## Mean offset from a trap in correlated double sampling

Correlated double sampling reads a dark image-sensor pixel twice and records $x=S_1-S_2$, which cancels any voltage common to both samples. An electron trap in the readout transistor can escape this cancellation. A filled trap lowers the output by $A$, so $x$ gains $+A$ if the trap is empty at $S_1$ and filled at $S_2$, and $-A$ in the reverse case. The example shows the expected shares of frames for a model trap with constant switching rates, where $\tau_c$ and $\tau_e$ are the mean times to capture and to emission. Area represents the number of frames.

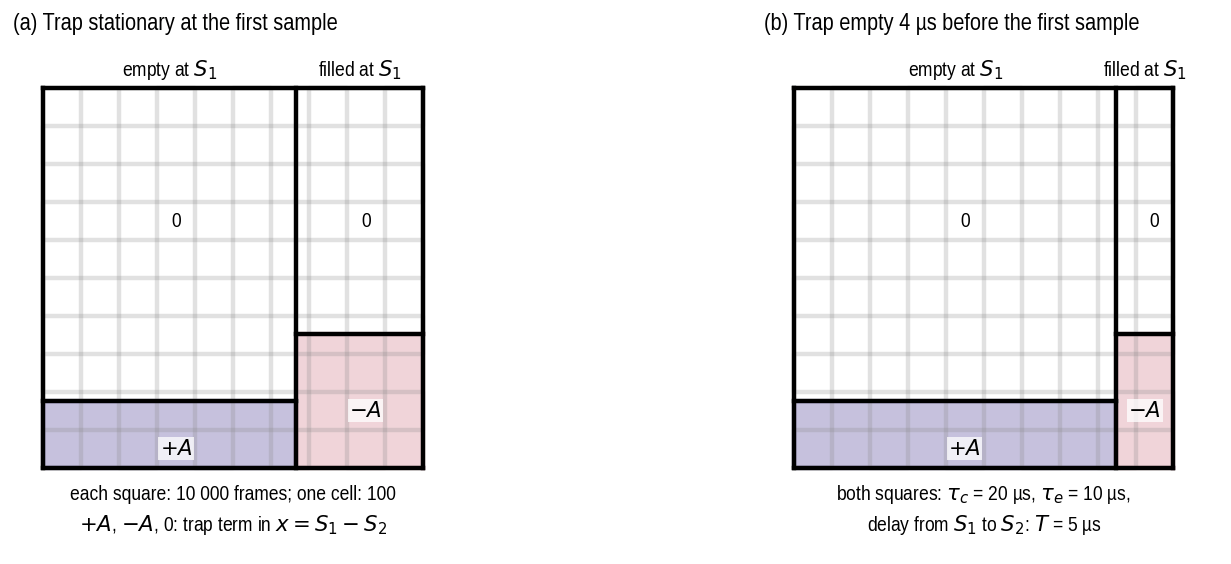

The coloured rectangles have the same heights in both squares, because the chance of ending in the other state depends only on the state at $S_1$ and the delay. The history of the trap enters through the column widths alone. In (a) the blue rectangle is twice as wide as the red one and half as high. The areas match, and the mean trap term is zero.

In (b) the balance is lost, and the mean of $x$ can be estimated by counting cells. Blue minus red leaves about 10 of the 100 cells, so

$$\langle x\rangle\approx\frac{10}{100}A=0.1\,A,$$

provided that the read noise averages to zero. For a step of $A=220$ µV this is an offset of roughly 20 µV, although the trap term in any single frame is only $+A$, $-A$ or 0.

The same 10 cells give the trap's occupancy at $S_2$, which is not drawn either. Each blue frame adds a filled trap and each red frame removes one. Adding 10 % of all frames to the width of the right-hand column in (b) gives a filled share of about one quarter. The stationary share is the width of the corresponding column in (a), so the trap is still filling at the second sample. The offset fades as the wait before $S_1$ grows and the two widths converge.